Question: Satellites from 180° stripe domains: is there a model I can sum by hand?

I have a model ferroelectric memory-oxide film with regular 180° stripes of period Λ, a fraction f of it polarised up. How do the satellite intensities follow from the structure factors of the two domains? Why do even orders vanish at f = 1/2, and what do tanh-shaped walls change?

Answer:

Four cells per period are enough.

Setup

Put the cells at x = ja on one undistorted lattice, with x along the stripe normal and Λ = 4a. An up cell has structure factor F₊ and a down cell F₋, both taken as the same at every order used here. Measure q along x from a Bragg peak. Periodicity puts the diffraction at q = 2πn/Λ, with amplitude per cell and intensity

Aₙ = (1/4) Σⱼ Fⱼ exp(−iπnj/2), j = 0…3
Iₙ = |Aₙ|²

Solution

Let the first m cells be up, so f = m/4. For n = 0 the sum is the mean:

I₀ = |f F₊ + (1 − f) F₋|²

For n = 1, 2, 3 the four phase factors add to zero, so a uniform background F₋ drops out. What remains is F₊ − F₋ times a geometric sum over the up cells:

Iₙ = |F₊ − F₋|² sin²(πnf) / [16 sin²(πn/4)]

Numbers

Inversion exchanges the two domains. With real atomic scattering factors and the origin at the inversion point, F₋ is therefore the complex conjugate of F₊. Assume F₊ = 40 + 10i in electron units. Then:

Two up, two down: I₀ = 1600, I₁ = I₃ = 50.0, I₂ = 0
One up, three down: I₀ = 1625, I₁ = I₂ = I₃ = 25.0

In the equal pattern, the two up cells cancel each other at n = 2, and so do the two down cells. Unequal stripes bring the second order back.

Comparison with the general formula

The continuum description spreads each Fⱼ evenly over its cell width a. This multiplies Aₙ by sin(πn/4)/(πn/4), and the four-cell result becomes

Iₙ = |F₊ − F₋|² sin²(πnf)/(πn)²

Integrating exp(−iqx) over an up stripe of width fΛ gives the same expression for any f and any n ≠ 0. At f = 1/2 the sine is sin(πn/2), which is zero for even n. For equal stripes, I₁ is 50.0 with point-like cells and 40.5 in the continuum.

The second order drops to zero at f = 1/2, just where the first order peaks, and returns on either side. The curves show the continuum Iₙ against f for n = 1, 2 and 3, with sharp walls and the structure factors fixed at F₊ = 40 + 10i and F₋ = 40 − 10i in electron units.

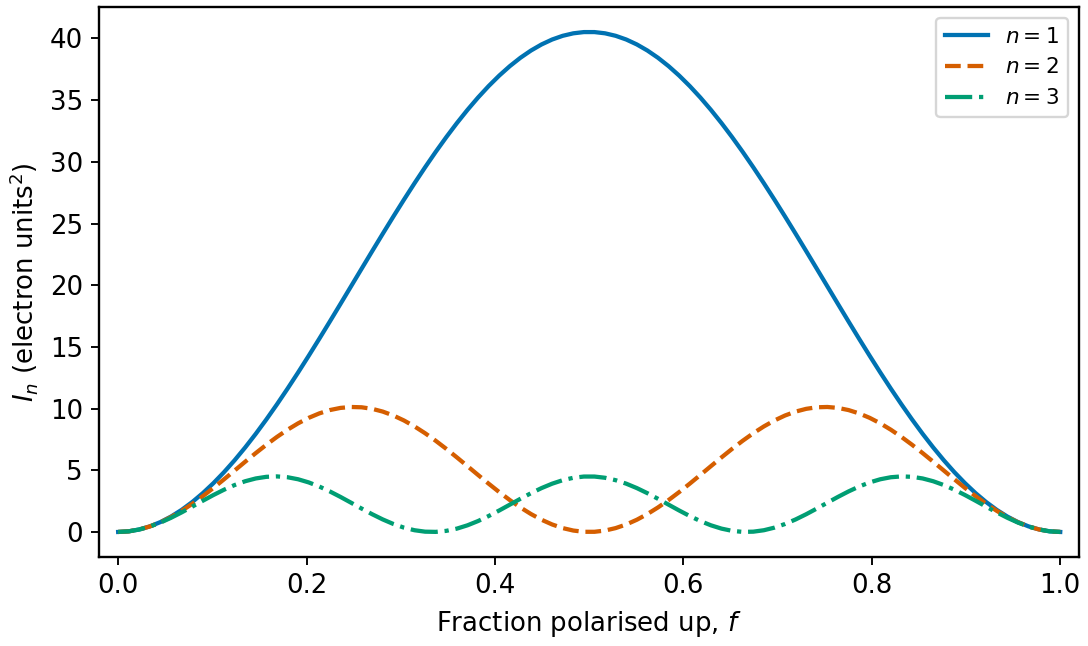

Walls

In the four-cell model, average each cell with its left neighbour. The equal pattern becomes M, F₊, M, F₋ with M = (F₊ + F₋)/2. Averaging with the copy shifted by one cell multiplies Iₙ by cos²(πn/4), so I₁ halves to 25.0 and I₀ stays put.

A tanh wall works the same way. Convolve the continuum profile F(x) with sech²(x/δ)/(2δ), which has unit area and turns each sharp step into a tanh(x/δ) step. The convolution multiplies each amplitude by the kernel's Fourier transform, so for n ≠ 0

Iₙ = |F₊ − F₋|² [sin²(πnf)/(πn)²] [(πqδ/2)/sinh(πqδ/2)]²

The transform equals 1 at q = 0, so the main peak is still |f F₊ + (1 − f) F₋|². With an assumed δ = 0.4a, the continuum I₁ for equal stripes falls from 40.5 to 29.6.